# The Haldane–Wu distribution for exclusion statistics

## Definitions and result

Identical particles obey **exclusion statistics** with parameter $g\ge 0$ when each added particle lowers the number of one-particle states open to the next by $g$. Group the one-particle states into cells. Cell $i$ has $G_i$ states of a common energy $\varepsilon_i$ and holds $N_i$ particles. We drop the index when discussing a single cell.

With $N-1$ particles already in a cell, the number of states available to the $N$th is

$$d_N=G-g(N-1). \tag{1}$$

The number of $N$-particle states of the cell is defined as the number of ways to place $N$ identical particles in $d_N$ states, with repetition allowed:

$$W(G,N)=\binom{d_N+N-1}{N}=\frac{[G+(N-1)(1-g)]!}{N!\,[G-gN-(1-g)]!}. \tag{2}$$

We require $d_N\ge1$, set $W(G,0)=1$, and read the factorial of a non-integer $a$ as $\Gamma(a+1)$. For $g=0$, Eq. (2) is the Bose count $\binom{G+N-1}{N}$. For $g=1$ it is the Fermi count $\binom{G}{N}$.

Particles in one cell leave the counts of the other cells unchanged. The total energy is $E=\sum_i\varepsilon_iN_i$, and the total particle number is $N_{\rm tot}=\sum_iN_i$. At temperature $T>0$ and chemical potential $\mu$ we write

$$x=\frac{\varepsilon-\mu}{k_BT},\qquad z=e^{-x}.$$

The occupation $n$ is the equilibrium value of $N/G$ in the limit $G\to\infty$. The result to be derived is the **Haldane–Wu distribution**

$$\boxed{\,n=\frac{1}{w+g},\qquad w^g(1+w)^{1-g}=e^{x}\,} \tag{3}$$

together with the grand potential

$$\Omega=-k_BT\sum_iG_i\ln\left(1+\frac1{w_i}\right). \tag{4}$$

Here $w$ is the positive root of the second equation in (3). This root is unique, because for $w>0$

$$\frac{d}{dw}\ln\left[w^g(1+w)^{1-g}\right]=\frac{w+g}{w(1+w)}>0. \tag{5}$$

For $g>0$ the function $w^g(1+w)^{1-g}$ rises from $0$ to $\infty$, so a root exists for every real $x$. For $g=0$ it rises from $1$ to $\infty$, and a root requires $\varepsilon>\mu$.

Route A obtains Eqs. (3) and (4) by maximising the number of states at fixed energy and particle number. Route B obtains them from a recursion for the grand partition function, without using Eq. (2) or Stirling's formula.

## Route A: maximising the number of states

### A1. Reduce the problem to a maximum

Take an isolated system with a fixed, finite number of cells, and let all $G_i$ grow in proportion to a common scale. Fix $N_{\rm tot}$, and fix $E$ to within a window that grows more slowly than that scale. All many-particle states that meet these constraints are taken to be equally probable. The probability of a set $\{N_i\}$ is then proportional to $\prod_iW(G_i,N_i)$.

The number of such sets is bounded by a power of the scale, while step A2 shows that the weights grow exponentially with it. Sets whose logarithmic weight per one-particle state lies a fixed amount below the maximum therefore have a total probability that tends to zero. The equilibrium occupations are those that maximise $\sum_i\ln W(G_i,N_i)$.

### A2. Find the entropy per state

Put $N=nG$ and define

$$v=1-gn,$$

which by Eq. (1) is the limit of $d_N/G$, the fraction of states still available. For $n>0$ and $v>0$, the arguments of the three factorials in Eq. (2) are $G(n+v)$, $Gn$ and $Gv$, up to terms independent of $G$.

Apply Stirling's formula, $\ln a!=a\ln a-a+O(\ln a)$, to each. The terms linear in $a$ cancel, since $(n+v)-n-v=0$. What remains is

$$\ln W=G\left[(n+v)\ln G(n+v)-n\ln Gn-v\ln Gv\right]+O(\ln G),$$

where each logarithm acts on the whole product that follows it. The terms in $G\ln G$ cancel for the same reason. Thus $\ln W=G\,s(n)+O(\ln G)$, with

$$s(n)=(n+v)\ln(n+v)-n\ln n-v\ln v. \tag{6}$$

The entropy is $S=k_B\sum_iG_i\,s(n_i)$ to leading order in the scale.

### A3. Show that the entropy is concave

We have $dv/dn=-g$ and $d(n+v)/dn=1-g$. In the first derivative of Eq. (6), the terms without logarithms add up to $(1-g)-1+g=0$, which leaves

$$s'(n)=(1-g)\ln(n+v)-\ln n+g\ln v. \tag{7}$$

A second differentiation gives

$$s''(n)=\frac{(1-g)^2}{n+v}-\frac1n-\frac{g^2}{v}=-\frac{(v+gn)^2}{n\,v\,(n+v)}=-\frac{1}{n\,v\,(n+v)}, \tag{8}$$

where the last step uses $v+gn=1$. So $s$ is strictly concave. For $g>0$ its slope falls from $+\infty$ at $n\to0$ to $-\infty$ at $n\to1/g$, taking every real value once. For $g=0$ the slope is $\ln(1+1/n)$, which takes every positive value once.

### A4. Impose the constraints

Introduce Lagrange multipliers $\beta$ and $\alpha$ and maximise

$$\Phi=\sum_iG_i\left[s(n_i)-(\beta\varepsilon_i-\alpha)\,n_i\right].$$

Each term depends on one $n_i$ and is strictly concave. The global maximum is therefore the stationary point

$$s'(n_i)=\beta\varepsilon_i-\alpha.$$

Choose the multipliers so that this point has the prescribed $E$ and $N_{\rm tot}$. On the constraint surface $\Phi$ differs from $S/k_B$ by a constant, so the same point maximises the entropy there.

To identify the multipliers, shift the equilibrium slightly at fixed $G_i$ and $\varepsilon_i$:

$$\frac{dS}{k_B}=\sum_iG_i\,s'(n_i)\,dn_i=\beta\,dE-\alpha\,dN_{\rm tot}.$$

Comparison with $T\,dS=dE-\mu\,dN_{\rm tot}$ gives $\beta=1/k_BT$ and $\alpha=\mu/k_BT$. The equilibrium condition in each cell is thus $s'(n)=x$.

### A5. Solve for the occupation

Define $w$ as the number of available states per particle:

$$w=\frac vn=\frac1n-g.$$

This definition rearranges to $n=1/(w+g)$. Substitute $v=nw$ and $n+v=n(1+w)$ in Eq. (7). The coefficient of $\ln n$ is $(1-g)-1+g=0$, so

$$s'(n)=g\ln w+(1-g)\ln(1+w).$$

Setting this equal to $x$ and exponentiating gives Eq. (3).

The grand potential is $\Omega=E-TS-\mu N_{\rm tot}=-k_BT\sum_iG_i\,[s(n_i)-x_in_i]$. With $x=s'(n)$, Eqs. (6) and (7) give

$$s-ns'=(v+gn)\ln(n+v)-(v+gn)\ln v=\ln\frac{n+v}{v}=\ln\left(1+\frac1w\right),$$

which proves Eq. (4).

## Route B: a recursion for the grand partition function

### B1. State exclusion as a spacing rule

Label a many-particle state of one cell by an ordered list of real numbers $k_1\le k_2\le\dots\le k_N$. We call the following rules a *ladder* of length $G$:

1. The first label $k_1$ is a positive integer.
2. Each gap $k_{j+1}-k_j$ equals $g$ plus a non-negative integer.
3. The last label satisfies $k_N\le G$.

The empty list is also allowed. Each allowed list is one state, of energy $N\varepsilon$. The length $G$ may be any real number, and for $G<1$ the empty list is the sole state.

For example, take $g=5/3$ and $G=4$. There is one empty state, and there are four one-particle states. The two-particle states are $(1,\,8/3)$, $(1,\,11/3)$ and $(2,\,11/3)$. A third label would be at least $13/3$ and does not fit.

To connect the ladder with Eq. (1), put $m_j=k_j-g(j-1)$. The rules then say that the $m_j$ are integers with $1\le m_1\le\dots\le m_N\le d_N$. The number of such lists is

$$W_{\rm lad}(G,N)=\binom{\lfloor d_N\rfloor+N-1}{N}, \tag{9}$$

where $\lfloor d_N\rfloor$ is $d_N$ rounded down. This equals Eq. (2) whenever $d_N$ is an integer. Steps B2 to B5 use the three rules directly and do not need Eq. (9).

### B2. Derive the recursion

Let the cell exchange energy and particles with a reservoir at $T$ and $\mu$. A state with $N$ particles has the Gibbs weight $z^N$, and the grand partition function $\Xi(G)$ is the sum of these weights over all allowed lists. The cells are independent, so the partition function of the whole system is the product of those of the cells.

Take $g>0$, which makes the sum finite. For $G\ge1$, split the lists into two classes.

- **No particle has the label 1.** Subtracting $1$ from every label maps these lists one-to-one onto the lists of a ladder of length $G-1$. This class, which includes the empty list, contributes $\Xi(G-1)$.
- **The first particle has the label 1.** Remove it and subtract $g$ from the other labels. By rule 2 the new first label, if there is one, is a positive integer. The result is an arbitrary list on a ladder of length $G-g$, so this class contributes $z\,\Xi(G-g)$.

Adding the classes gives

$$\Xi(G)=\Xi(G-1)+z\,\Xi(G-g)\quad(G\ge1),\qquad \Xi(G)=1\quad(G<1). \tag{10}$$

In the example, $\Xi(3)=1+3z+z^2$ and $\Xi(7/3)=1+2z$. Equation (10) gives $\Xi(4)=1+4z+3z^2$, which reproduces the states listed above.

### B3. Find the exponential solution

The function $y^G$ satisfies the recursion if

$$1=\frac1y+\frac{z}{y^{g}},\qquad\text{that is,}\qquad y^g-y^{g-1}=z. \tag{11}$$

The right side of the first form decreases steadily from $1+z$ at $y=1$ to $0$ as $y\to\infty$. Equation (11) therefore has a single root with $y>1$.

### B4. Show that this root sets the growth rate

Let $\sigma=\max(1,g)$. We claim that for all $G\ge1-\sigma$

$$y^{\,G-1}\le\Xi(G)\le y^{\,G+\sigma-1}. \tag{12}$$

On the starting interval $1-\sigma\le G<1$ we have $\Xi=1$. There the exponent on the left is negative and the exponent on the right is non-negative, so the claim holds.

For $G\ge1$, both arguments on the right of Eq. (10) are at least $1-\sigma$, and both lie below $G$ by at least $\min(1,g)$. Suppose the bounds hold at these two arguments. The coefficients $1$ and $z$ are positive, and each bound itself satisfies the recursion, so the bounds hold at $G$. Induction in steps of $\min(1,g)$ proves Eq. (12).

Take logarithms and divide by $G$:

$$\phi_G(x)\equiv\frac{\ln\Xi(G)}{G}\;\longrightarrow\;\ln y\qquad(G\to\infty). \tag{13}$$

For $g=0$ the sum over lists converges when $z<1$. Equation (10) then reads $(1-z)\,\Xi(G)=\Xi(G-1)$, so Eq. (13) holds with $y=1/(1-z)$, which is again the root of Eq. (11).

### B5. Differentiate to obtain the occupation

The mean occupation of a finite cell is $\langle N\rangle/G=-\phi_G'(x)$. The second derivative $\phi_G''$ is the variance of $N$ divided by $G$, so $\phi_G$ is convex. For any $\delta>0$, convexity gives

$$\frac{\phi_G(x)-\phi_G(x+\delta)}{\delta}\le\frac{\langle N\rangle}{G}\le\frac{\phi_G(x-\delta)-\phi_G(x)}{\delta}.$$

Let $G\to\infty$ and then $\delta\to0$. The root $y$ is a differentiable function of $x$, so both bounds tend to $-d\ln y/dx$. Hence $n=d\ln y/d\ln z$.

Differentiating the second form of Eq. (11) gives

$$\left[g\,y^g-(g-1)\,y^{g-1}\right]d\ln y=\left(y^g-y^{g-1}\right)d\ln z,$$

and therefore

$$n=\frac{y-1}{g(y-1)+1}.$$

Now define $w=1/(y-1)$, which is positive. The last equation becomes $n=1/(w+g)$. With $y=1+1/w$, Eq. (11) becomes

$$z=y^{g-1}(y-1)=w^{-g}(1+w)^{g-1}.$$

Since $1/z=e^x$, this is Eq. (3). Finally, $\Omega=-k_BT\sum_i\ln\Xi(G_i)$ and Eq. (13) give Eq. (4). The root of Eq. (3) is unique, so the $w$ of Route B is the same number as the $w$ of Route A.

## Consequences

### The occupation ceiling

For $g>0$, the positivity of $w$ gives $n<1/g$ at every finite $x$. As $x\to-\infty$, $w\to0$ and $n\to1/g$. As $x\to+\infty$, $we^{-x}\to1$ and $ne^{x}\to1$, which is the Boltzmann limit. At $T\to0$ the distribution becomes a step, equal to $1/g$ below $\mu$ and to zero above it. Including this limit, $n\le1/g$.

Differentiating $s'(n)=x$ and using Eq. (8) gives the response to the chemical potential:

$$k_BT\,\frac{\partial n}{\partial\mu}=n\,(1-gn)\,[1+(1-g)n]. \tag{14}$$

It vanishes for an empty cell and at the ceiling.

### Bosons, fermions and semions

For $g=0$, Eq. (3) gives $w=e^x-1$ and $n=1/(e^x-1)$. For $g=1$ it gives $w=e^x$ and $n=1/(e^x+1)$.

Particles with $g=1/2$ are called semions. Squaring their equation gives $w(1+w)=e^{2x}$, or $(w+\tfrac12)^2=\tfrac14+e^{2x}$. Thus

$$n=\frac{1}{\sqrt{\tfrac14+\exp\left[2(\varepsilon-\mu)/k_BT\right]}}.$$

### The second virial coefficient in two dimensions

Consider one species without internal degeneracy, with $\varepsilon=p^2/2m$, in an area $A$. The cells are energy shells. We take $A\to\infty$ first, then let the shells become narrow and cover all $\varepsilon\ge0$. The density of states per area is $m/2\pi\hbar^2=1/(\lambda^2k_BT)$, where $\lambda=\sqrt{2\pi\hbar^2/mk_BT}$ is the thermal wavelength.

Let $\rho$ be the number of particles per area, and let $w_0$ be the value of $w$ at $\varepsilon=0$. Equation (5) gives $dx=(w+g)\,dw/[w(1+w)]$, so

$$u\equiv\rho\lambda^2=\int n\,dx=\int_{w_0}^\infty\frac{dw}{w(1+w)}=\ln\left(1+\frac1{w_0}\right).$$

At the band bottom, then, $y=e^u$ and $z=e^{\mu/k_BT}$. Equation (11) becomes

$$\frac{\mu}{k_BT}=gu+\ln\left(1-e^{-u}\right).$$

Integrate the Gibbs–Duhem relation $dP=\rho\,d\mu$ at fixed $T$, starting from $P=0$ at $\rho=0$:

$$\frac{P\lambda^2}{k_BT}=\frac{gu^2}{2}+\int_0^u\frac{t\,dt}{e^t-1}=u+\frac{2g-1}{4}\,u^2+\frac{u^3}{36}+\dots$$

With the convention $P/\rho k_BT=1+B_2\rho+\dots$, this gives

$$B_2=\frac{(2g-1)\,\lambda^2}{4}. \tag{15}$$

The coefficient is $-\lambda^2/4$ for bosons, zero for semions, $\lambda^2/4$ for fermions and $7\lambda^2/12$ for $g=5/3$. The whole dependence of $P$ on $g$ sits in the term $gu^2/2$, so the higher virial coefficients are independent of $g$.

## Worked case: quasielectrons at filling 1/3

### The counting model

Take a model two-dimensional channel with $N_e$ spin-polarised electrons on a sphere pierced by $N_\phi$ flux quanta $h/e$. The filling factor is $\nu=N_e/N_\phi$. We assume the following composite-fermion counting rules, and the results of this section are those of this model.

- The electrons are represented by fermions that see $N_\phi^*=N_\phi-2(N_e-1)$ flux quanta.
- Their lowest level has $N_\phi^*+1$ orbitals and is full.
- The remaining $N$ fermions, the quasielectrons, occupy the next level, which has $L=N_\phi^*+3$ orbitals.
- At fixed $N_\phi$, each of the $\binom LN$ arrangements has energy $N\varepsilon$ plus a constant.

The relation $N_e=N_\phi^*+1+N$ gives

$$N_e=\frac{N_\phi+N}{3}+1,\qquad L=\frac{N_\phi}{3}+3-\frac{2N}{3}.$$

Matching $\binom LN$ to Eq. (2) requires $d_N=L-N+1$, so

$$d_N=\frac{N_\phi+7}{3}-\frac53\,(N-1).$$

This is Eq. (1) with $G=(N_\phi+7)/3$ and $g=5/3$. Per added quasielectron, one orbital is occupied and the level shrinks by $2/3$ of an orbital.

In the limit of large $N_\phi$,

$$\nu=\frac13+\frac n9.$$

The empty level corresponds to $\nu=1/3$. The ceiling $n=3/5$ corresponds to $\nu=2/5$.

### Occupations

For $g=5/3$, the substitution $y=r^3$ turns Eq. (11) into the quintic $r^5-r^2=z$. The table gives the occupation from Eq. (3) and the resulting filling. It also gives $\langle N\rangle/G$ for two finite ladders, summed directly with the counts of Eq. (9).

| $x$ | $w$ | $n$ | $\nu$ | Ladder, $G=$ 30 | Ladder, $G=$ 150 |
|---|---|---|---|---|---|
| $-3$ | 0.1764 | 0.5426 | 0.3936 | 0.5425 | 0.5440 |
| $0$ | 1.425 | 0.3234 | 0.3693 | 0.3241 | 0.3236 |
| $3$ | 20.73 | 0.04466 | 0.3383 | 0.04411 | 0.04457 |

In each row the longer ladder agrees with Eq. (3) to within one percent.

A plateau at the ceiling $1/g$ forms at negative $x$ in each curve of the figure, which shows the occupation from Eq. (3) for semions, fermions and quasielectrons. The quasielectrons level off at $n=3/5$, where $\nu=2/5$, and the three points for the ladder with $G=$ 30 already lie close to their curve. At large positive $x$ the exclusion ceases to matter, and all three curves merge into the Boltzmann tail $e^{-x}$.

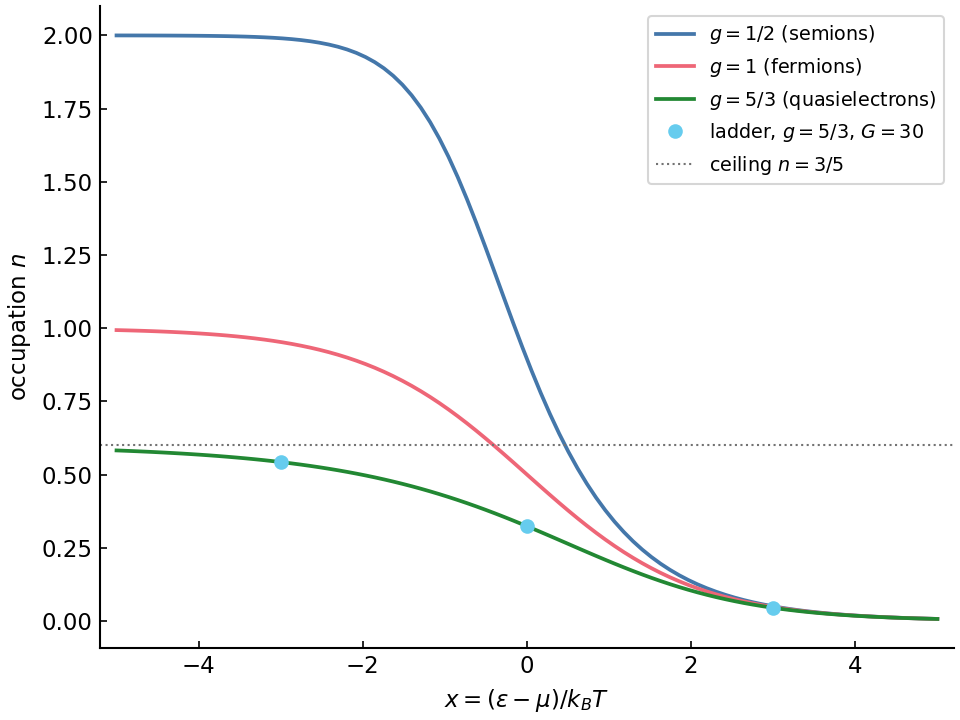

For a numerical case, take a perpendicular field $B_\perp=$ 10 T, a temperature of 1 K and a filling $\nu=$ 0.36. The number of states per area is $G/A=eB_\perp/3h=$ 8.06 × 10¹⁰ cm$^{-2}$. The occupation is $n=9\nu-3=$ 0.240, so the quasielectron density is 1.93 × 10¹⁰ cm$^{-2}$.

Then $w=1/n-g=$ 2.50, and Eq. (3) gives $x=$ 0.692, or $\mu-\varepsilon=$ −0.0596 meV. Fermions with the same $G$ and $n$ would have the lower value −0.0993 meV. The response in Eq. (14) is 0.121, compared with 0.182 for those fermions.

### The virial coefficient of a flat level

These quasielectrons occupy a single degenerate level, whereas Eq. (15) was derived for a parabolic band. For the single level, define $P=-\Omega/A$ and insert $w=1/n-g$ in Eq. (4):

$$\frac{PA}{Gk_BT}=\ln\frac{1+(1-g)n}{1-gn}=n+\left(g-\tfrac12\right)n^2+\dots$$

Since $n=\rho A/G$, the coefficient is $B_2=(g-\tfrac12)A/G$. With the magnetic length $\ell=\sqrt{\hbar/eB_\perp}$ we have $A/G=6\pi\ell^2$, so $B_2=7\pi\ell^2$, independent of temperature. At the field above it equals 1450 nm$^2$.

## What each route assumes

### Premises common to both

- **Constant exclusion within each cell.** The parameter $g$ does not depend on the occupation, and particles remove no states from other cells. This makes the weight in Route A and the partition function in Route B a product over cells.
- **Additive energy.** Each particle in a cell adds the same energy $\varepsilon$, whatever the occupations. This makes the constraint in Route A linear and the weight in Route B equal to $z^N$.
- **Large cells.** Equations (3) and (4) are statements about the limit $G\to\infty$ at fixed $x$.
- **Equilibrium at positive temperature.** For $g=0$ we also require $\varepsilon>\mu$.

### Premises of Route A

Route A takes the count (2) as given, but uses it through the relation $\ln W=G\,s(n)+O(\ln G)$. Any other count with that asymptotic form yields the same distribution. Rounding $d_N$ down changes $\ln W$ by $O(\ln G)$, so the route applies to the ladder count (9) as well.

Its statistical premise is equal probability for the states of an isolated system. Stirling's formula requires both $N$ and $d_N$ to grow with $G$, so the prescribed energy and particle number must correspond to $n>0$ and $1-gn>0$ in each cell. Temperature and chemical potential enter through the thermodynamic identity in step A4. For a single level, $E$ and $N$ are not independent, and further cells serve as the reservoir that defines $T$ and $\mu$ separately.

The route treats $n$ as continuous, which requires the spacing of its allowed values to tend to zero. In the quasielectron model $N_e$ is an integer, so $N$ changes in steps of three at fixed flux. The spacing is $3/G$, and the requirement is met.

### Premises of Route B

Route B assumes more about the states: they must correspond one-to-one to the lists of the spacing rule, for every particle number that fits. That rule fixes the count at non-integer $d_N$ and supplies the recursion. Its statistical premise is the Gibbs distribution, with $T$ and $\mu$ set by a reservoir from the start.

It needs neither Stirling's formula nor a most probable set of occupations. The exchange of limit and derivative follows from convexity. For $g>0$ it also bounds the finite-size error in the grand potential, since Eq. (12) gives

$$-\ln y\le\ln\Xi(G)-G\ln y\le(\sigma-1)\ln y.$$

In the quasielectron model, $d_N=N_e-2N+3$ is an integer at each allowed $N$, so the ladder has the same number of states as the model at those particle numbers. The ladder also contains the particle numbers in between. By Route A, spacings of $1/G$ and $3/G$ lead to the same maximum, so the ladder and the quasielectron model share the limiting distribution (3) with $g=5/3$.